# Does the electron at 100 nm stay?

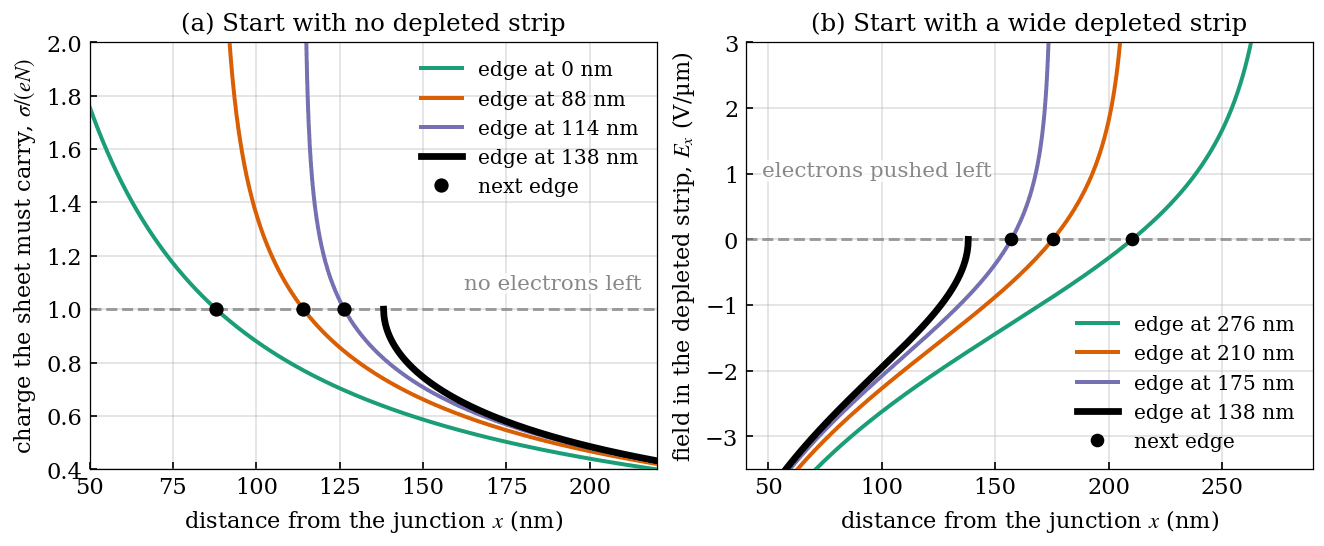

*A thin sheet has donors to the right of a junction and acceptors to the left, with 1 V across it. In a model that leaves out heat, Leilani and Farid follow one electron, 100 nm to the right.*

**Farid:** It can stay. In panel (a), the teal curve at 100 nm is near 0.88. The donors there supply 1 when bare, so about 12% of the electrons remain. Ours can be one of them.

**Leilani:** I say it has to go. What does teal ask for at 50 nm?

**Farid:** About 1.75. That's the charge needed to keep the potential constant there.

**Leilani:** And with every electron gone, the sheet gives only 1. So that part can't stay conducting. Empty it up to the teal curve's dot, then calculate again. Now read the orange curve at 100 nm.

**Farid:** It's well above the dashed line. Even removing our electron wouldn't be enough. So I was wrong: it goes. But why did the demand rise?

**Leilani:** The emptied strip carries less charge than teal demanded of it. The sheet farther out has to make up for that.

**Farid:** Then each strip empties the next. What stops it?

**Leilani:** Put our electron back at 100 nm and use the thick black curve in panel (b). Which way is it pushed?

**Farid:** The field is about −2 V/µm, and an electron is negative, so it's pushed right. The push weakens along the way and vanishes where the black curve meets the dashed line. It can rejoin the conducting sheet there.

**Leilani:** Now start too wide, with teal in (b). Just inside its edge the field is positive.

**Farid:** So electrons are pushed left, and the strip shrinks. Too narrow, and the donors run short of charge; too wide, and electrons flow back in. Both searches close in on the same edge.

**Leilani:** Yes, at 138 nm, though the curves are successive trials, not snapshots in time.

**Farid:** And 100 nm lies inside that edge, so in this model our electron can't stay.

**Leilani:** Right. In a real sheet at room temperature, the edge is blurred enough for some electrons to linger there.